The March-Young upper bound on the non-interacting kinetic energy in one dimension

The non-interacting kinetic energy T_s[n] of density functional theory is the lowest kinetic energy with which independent fermions can produce a prescribed density n(x). Its definition involves a search over orbitals, so any one set of orbitals that produces n(x) gives an upper bound on it. If those orbitals are written in terms of the density, the bound is orbital-free: it is evaluated from n(x) by integration. The derivation below builds such orbitals, computes their kinetic energy, and proves that the resulting bound equals T_s on a uniform ring that holds an odd number of particles.

1. Premises and conventions

Premise 1 (particles). There are N identical spinless fermions, or equivalently N electrons that all have the same spin state, so that each orbital holds at most one particle. They have a constant mass m and move along a coordinate x with 0 ≤ x ≤ L. The kinetic energy operator of one particle is −(ħ²/2m) d²/dx², with ħ the reduced Planck constant. There is no magnetic vector potential.

A prime denotes d/dx, a star denotes the complex conjugate, and an integral written without limits runs from 0 to L.

Premise 2 (boundaries). The system is one of two kinds:

Ring of circumference L: every orbital obeys φ(L) = φ(0).
Segment between hard walls: every orbital obeys φ(0) = φ(L) = 0.

An orbital is called admissible if it obeys the boundary condition, is the integral of its derivative (so that it has no jumps), and has a finite value of ∫ |φ′|² dx. Orbitals may be complex.

Premise 3 (density). The prescribed density n(x) is a number of particles per unit length. It is non-negative, it satisfies ∫ n dx = N, and its square root √n is admissible in the sense of Premise 2. It follows that n is continuous on a closed interval, hence bounded, and that ∫ n³ dx is finite.

Premise 4 (states). The states searched are Slater determinants, the antisymmetrised products of N admissible orbitals φ_j. The orbitals are orthonormal: ∫ φ_i* φ_j dx equals 1 for i = j and 0 otherwise. By the Slater-Condon rule for one-particle operators, the density and the kinetic energy of a determinant are sums over its orbitals:

n(x) = Σ_j |φ_j(x)|²,   (1)

T = (ħ²/2m) Σ_j ∫ |φ_j′|² dx.   (2)

For twice differentiable orbitals that join smoothly around the ring or vanish at the walls, (2) follows from the operator of Premise 1 by one integration by parts. We take (2) as the definition of T for all admissible orbitals.

The non-interacting kinetic energy is the greatest lower bound, written inf, of (2) over all determinants that have the prescribed density:

T_s[n] = inf T, over all determinants that satisfy (1).   (3)

A set of trial orbitals therefore has to pass three checks. It must reproduce n, it must be orthonormal, and each of its members must be admissible. Once it passes, (3) says that T_s is no larger than its kinetic energy.

2. Two functionals of the density

The result will be expressed through two integrals. The first is the von Weizsäcker functional,

T_W[n] = (ħ²/2m) ∫ [(√n)′]² dx.   (4)

Where n is positive, (√n)′ = n′/(2√n), so the energy per unit length in (4) can also be written (ħ²/8m)(n′)²/n. This functional measures the variation of the density and vanishes when the density is constant.

The second is the Thomas-Fermi functional for spinless fermions in one dimension,

T_TF[n] = (π²ħ²/6m) ∫ n³ dx.   (5)

At this stage (5) is a definition, and its coefficient will emerge from the calculation. Both functionals are energies: ħ²/m has the dimension of energy times length squared, and each of the two integrals has the dimension of inverse length squared.

3. The cumulative coordinate

Define y(x) as the fraction of the particles that lies between 0 and x:

y(x) = (1/N) ∫ from 0 to x of n(s) ds.   (6)

Because n is continuous, the fundamental theorem of calculus gives the derivative of y. The normalisation of n gives its end values:

y′(x) = n(x)/N,   y(0) = 0,   y(L) = 1.   (7)

Thus y is a dimensionless coordinate that never decreases and runs from 0 to 1. It rises quickly where the density is high and slowly where the density is low, and equal steps in y contain equal numbers of particles.

4. The equidensity orbitals

Choose N distinct real numbers k, called labels, such that any two of them differ by an integer. The labels themselves need not be integers. To each label assign the orbital

φ_k(x) = √(n(x)/N) exp(2πi k y(x)).   (8)

All these orbitals have the same amplitude. They differ in their phase, which advances by 2πk between x = 0 and x = L. We now carry out the three checks.

First check: the density. The exponential in (8) has modulus 1, so |φ_k|² = n/N for each label. Every orbital carries the same share of the density, which is the meaning of the name equidensity orbitals. Adding the N equal shares gives n, so (1) holds.

Second check: orthonormality. Take two labels k and l, and let q = k − l, which is an integer. Multiplying the orbitals and using (7) to replace n/N by y′ gives

∫ φ_l* φ_k dx = ∫ (n/N) exp(2πi q y) dx = ∫ y′ exp(2πi q y) dx.

For q = 0 the last integral is y(L) − y(0) = 1. For q ≠ 0 the chain rule shows that the integrand is the derivative of exp(2πi q y)/(2πi q). The integral is then the difference of the end values of that function:

∫ φ_l* φ_k dx = [exp(2πi q) − 1]/(2πi q) = 0.   (9)

The last equality holds because exp(2πi q) = 1 for an integer q. The orbitals are therefore orthonormal, whatever the shape of the density. The argument did not require y(x) to be invertible, so it also covers densities that vanish over part of the interval.

Third check: admissibility. By (7) the phase factor in (8) has a continuous, bounded derivative. Its product with the admissible function √n therefore has no jumps and has a square-integrable derivative. What remains is the boundary condition. From (7) and (8) the end values are

φ_k(0) = √(n(0)/N),   φ_k(L) = √(n(L)/N) exp(2πi k).   (10)

There are three cases.

(a) Between hard walls, Premise 3 gives n(0) = n(L) = 0. Both end values vanish, and any real k is allowed.

(b) On a ring whose density vanishes at some point, we place the origin at that point. Both end values again vanish, and any real k is allowed.

(c) On a ring whose density is positive everywhere, n(L) = n(0) > 0. The condition φ_k(L) = φ_k(0) then requires exp(2πi k) = 1, so the labels must be integers.

5. The kinetic energy of the trial orbitals

Write the orbital (8) as φ_k = A exp(iθ), with the real amplitude A = √(n/N) and the real phase θ = 2πk y. The product rule gives

φ_k′ = (A′ + iAθ′) exp(iθ).

The bracket has real part A′ and imaginary part Aθ′, and the exponential has modulus 1. The squared modulus is therefore a sum of two squares, with no cross term:

|φ_k′|² = (A′)² + A²(θ′)².

For the first square, A′ = (√n)′/√N. For the second, A² = n/N, and (7) gives θ′ = 2πk n/N. Inserting these,

|φ_k′|² = (1/N) [(√n)′]² + 4π²k² n³/N³.   (11)

This step shows where the third power of the density comes from. One factor of n is the weight A² of the orbital. The other two come from the square of the local wave number θ′, which is proportional to n.

Now integrate (11), multiply by ħ²/2m, and add the results for the N labels as (2) prescribes. The first term is the same for every label, so its N copies cancel the factor 1/N and give T_W. In the second term the label enters through the factor k², which can be taken outside the integral. The kinetic energy of the trial determinant is

T_trial = T_W + (2π²ħ²/m) (Σ k²/N³) ∫ n³ dx.   (12)

The choice of labels affects (12) through the single number Σ k². The tightest bound of this form comes from making that number as small as the conditions on the labels permit.

6. Choosing and summing the labels

Number the labels in increasing order as k_j, with j = 0, 1, …, N − 1, and call their mean c. Expanding the squares shows that the sum of (k_j − k_i)² over all pairs i < j equals N Σ k² − (Σ k)². Since Σ k = Nc, this rearranges to

Σ k² = Nc² + (1/N) × [sum over pairs i < j of (k_j − k_i)²].

Neighbouring labels are distinct and differ by an integer, so they differ by at least 1. Hence k_j − k_i ≥ j − i for each pair, with equality for all pairs when the labels are spaced by 1. For a given mean, the smallest sum therefore belongs to the labels

k_j = c + j − (N − 1)/2.   (13)

To evaluate it, use the standard sums over j from 0 to N − 1,

Σ j = N(N − 1)/2,   Σ j² = N(N − 1)(2N − 1)/6.

The offsets j − (N − 1)/2 add up to zero, so the term linear in c drops out when (13) is squared and summed. The squares of the offsets add up to

Σ j² − (N − 1) Σ j + N(N − 1)²/4
= N(N − 1)(2N − 1)/6 − N(N − 1)²/4
= N(N − 1)[2(2N − 1) − 3(N − 1)]/12
= N(N − 1)(N + 1)/12.

The sum of the squared labels is thus

Σ k² = Nc² + N(N² − 1)/12.   (14)

Insert (14) into (12). The coefficient of ∫ n³ dx becomes

(2π²ħ²/m) [c²/N² + (1 − 1/N²)/12] = (π²ħ²/6m) [1 − 1/N² + 12c²/N²].

The factor in front of the last bracket is the coefficient in (5), so

T_trial = T_W + (1 − 1/N² + 12c²/N²) T_TF.   (15)

7. The bound

The right side of (15) is smallest at c = 0, where the labels lie symmetrically about zero and run from −(N − 1)/2 to (N − 1)/2. For odd N these labels are integers: N = 3 gives −1, 0, 1. They are allowed in all three cases of Section 4. For even N they are half-integers: N = 4 gives −3/2, −1/2, 1/2, 3/2. They are allowed in cases (a) and (b).

Whenever the symmetric labels are allowed, the trial determinant is one of those searched in (3), and T_s ≤ T_trial. This is the March-Young upper bound:

T_s[n] ≤ T_W[n] + (π²ħ²/6m)(1 − 1/N²) ∫ n³ dx.   (16)

In units with ħ = m = 1 it reads T_s ≤ T_W + (π²/6)(1 − 1/N²) ∫ n³ dx.

Under Premises 1 to 4, the bound (16) holds for any N between hard walls, for any N on a ring whose density has a zero, and for odd N on any ring.

The remaining case is even N on a ring whose density is positive everywhere. By (10), a half-integer label then makes the orbital change sign on going once around the ring, which violates Premise 2. The labels (13) are integers for even N when c is a half-integer, and the smallest magnitude of such a c is 1/2. With c = 1/2 the term 12c²/N² in (15) equals 3/N², and the bound becomes

T_s[n] ≤ T_W[n] + (1 + 2/N²) T_TF[n]   (ring, even N).   (17)

8. Two consequences

The first consequence is an interval that contains T_s. Take any determinant with density n and differentiate (1), which gives n′ = 2 Re Σ_j φ_j* φ_j′, where Re denotes the real part. The Cauchy-Schwarz inequality, applied to the sum over j, gives

(n′)² ≤ 4 (Σ_j |φ_j|²)(Σ_j |φ_j′|²) = 4n Σ_j |φ_j′|².

Where n is positive, division by 4n yields [(√n)′]² ≤ Σ_j |φ_j′|². Where n is zero, √n is at a minimum, so its derivative vanishes wherever it exists and the same inequality holds. Integrating and multiplying by ħ²/2m gives T_W ≤ T for every determinant with density n, and hence T_W ≤ T_s. Under the conditions of (16),

T_W ≤ T_s ≤ T_W + (1 − 1/N²) T_TF.   (18)

Both ends of this interval are computed from the density without solving for any orbital. For N = 1 the factor 1 − 1/N² is zero, the two ends coincide, and T_s = T_W.

The second consequence concerns the total energy. Let the fermions be non-interacting and move in a bounded potential energy v(x). The energy of the trial determinant is T_trial + ∫ v n dx, and by the Rayleigh-Ritz variational principle it is no lower than the ground-state energy E₀. For every density that meets the conditions of (16),

E₀ ≤ T_W[n] + (1 − 1/N²) T_TF[n] + ∫ v n dx.   (19)

An orbital-free calculation that minimises the right side of (19) over such densities therefore returns an energy at or above E₀.

9. Equality on the uniform ring

Let the density on a ring be constant, n = n₀ = N/L. Then T_W = 0 and ∫ n³ dx = N³/L², so that T_TF = π²ħ²N³/(6mL²). The cumulative coordinate (6) is y = x/L. The equidensity orbital (8) with an integer label p becomes a plane wave u_p, whose kinetic energy ε_p follows from (2):

u_p(x) = exp(2πi p x/L)/√L,   ε_p = ε₁p²,   ε₁ = 2π²ħ²/(mL²).   (20)

Let S be the set of integer labels (13), with c = 0 for odd N and c = 1/2 for even N. The trial energy is the sum of ε_p over S, which we call E_S. Section 7 has shown that T_s ≤ E_S. To prove equality we show that no determinant on the ring has a kinetic energy below E_S.

The plane waves with all integer p form a complete orthonormal set on the ring. Any admissible orbital therefore has a Fourier series φ_j = Σ_p a_jp u_p, with coefficients a_jp = ∫ u_p* φ_j dx. For a determinant built from such orbitals, define the occupation of the plane wave p as

f_p = Σ_j |a_jp|².

An integration by parts, whose boundary term vanishes because φ_j(L) = φ_j(0), shows that the Fourier coefficients of φ_j′ are (2πi p/L) a_jp. Parseval's theorem states that the integral of the squared modulus of a function equals the sum of the squared moduli of its coefficients. Applied to each φ_j′ in (2), it gives

T = Σ_p ε_p f_p.   (21)

The occupations obey two constraints:

Σ_p f_p = N,   0 ≤ f_p ≤ 1.   (22)

The first is Parseval's theorem applied to the N normalised orbitals. For the second, note that f_p is the sum of the squared projections of the normalised function u_p on the orthonormal functions φ_j. By Bessel's inequality this sum cannot exceed 1.

Let μ be the largest ε_p in S. Because S consists of N integers of smallest magnitude, ε_p ≤ μ inside S and ε_p ≥ μ outside it. Subtract E_S from (21), and also subtract μ(Σ_p f_p − N), which is zero by (22). Grouping the terms inside and outside S gives

T − E_S = Σ(p in S) (μ − ε_p)(1 − f_p) + Σ(p not in S) (ε_p − μ) f_p.   (23)

Every factor on the right is non-negative. Hence T ≥ E_S for every determinant, including those with uniform density, and so T_s ≥ E_S. Together with T_s ≤ E_S this proves T_s = E_S. For odd N, (14) with c = 0 gives

T_s = ε₁ N(N² − 1)/12 = π²ħ²N(N² − 1)/(6mL²) = (1 − 1/N²) T_TF.   (24)

Since T_W = 0, this is the right side of (16). The March-Young bound is an equality on the uniform ring with odd N. It follows that, for odd N on a ring, no smaller coefficient of ∫ n³ dx can stand in (16), because the uniform density would violate the resulting inequality.

For even N the same argument, with c = 1/2, gives T_s = (1 + 2/N²) T_TF. This exceeds the right side of (16), so the separate form (17) is needed. For either parity the ratio T_s/T_TF on the uniform ring tends to 1 as N grows. The definition (5) is thereby identified as the kinetic energy of the uniform gas in the limit of large N, applied point by point to the local density.

The ratio T_s/T_TF, which depends on neither L nor m, is plotted against N for the uniform ring, with points for the sums E_S of plane-wave energies and curves for the bounds (16) and (17), in which N is treated as continuous. The points for odd N lie on 1 − 1/N², below the Thomas-Fermi value, and those for even N lie on 1 + 2/N², above it. The exact kinetic energy thus alternates between the two curves as they close in on 1.

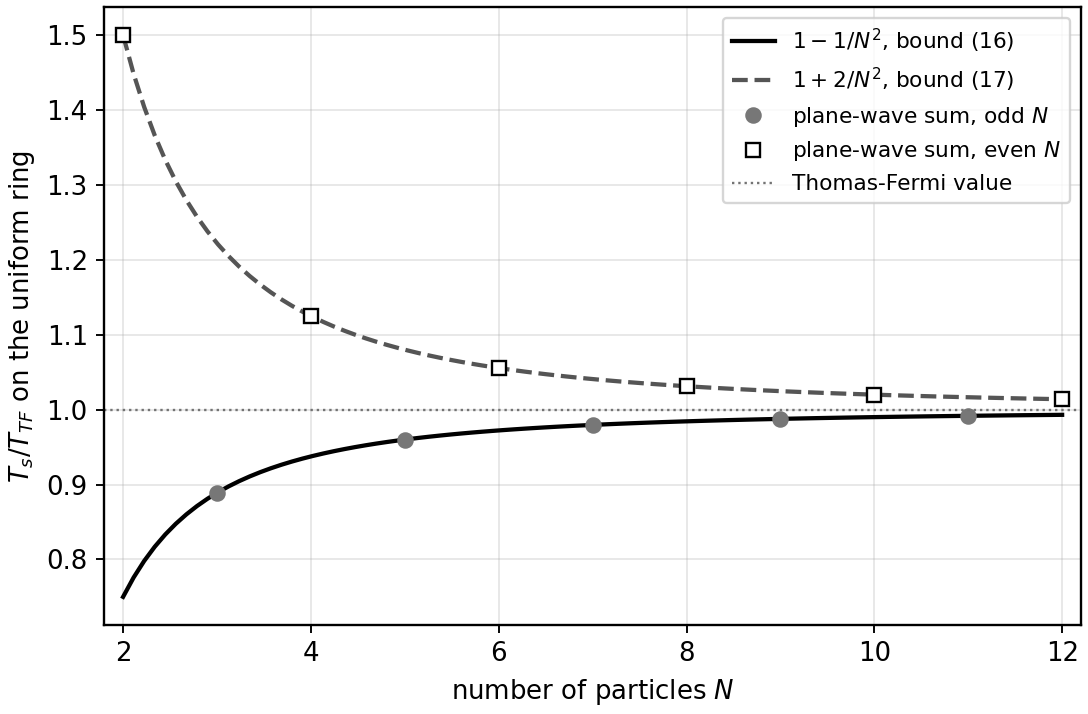

10. Numerical illustration

Take a model semiconductor ring of circumference L = 100 nm that holds N = 5 non-interacting electrons at uniform density. In the model all electrons have the same spin state and occupy one transverse mode, whose constant confinement energy is not counted. The band is parabolic, with an assumed effective mass m of 0.2 times the free-electron mass. The energies below are those of this model.

We first evaluate the bound from the density. The ingredients are

n₀ = N/L = 0.0500 nm⁻¹,
∫ n³ dx = n₀³L = 0.0125 nm⁻²,
π²ħ²/6m = 626.7 meV nm².

The product of the last two is T_TF = 7.834 meV. The gradient term T_W is zero, and the finite-N factor is 1 − 1/N² = 0.960. The bound (16) is therefore

T_s ≤ 7.521 meV.

We next evaluate T_s from the orbitals. By Section 9 the minimum in (3) is reached by the plane waves with labels −2, −1, 0, 1, 2. From (20) their kinetic energies are

p = 0: zero,
p = −1 and p = 1: ε₁ = 0.7521 meV each,
p = −2 and p = 2: 4ε₁ = 3.008 meV each.

Their sum is

T_s = 10ε₁ = 7.521 meV.

The Thomas-Fermi value by itself lies 0.313 meV above T_s. This excess is the fraction 1/N² of T_TF, here 4 percent, and the finite-N factor in (16) removes it. The bound computed from the density and the sum computed from the orbitals both equal 7.521 meV, as (24) requires.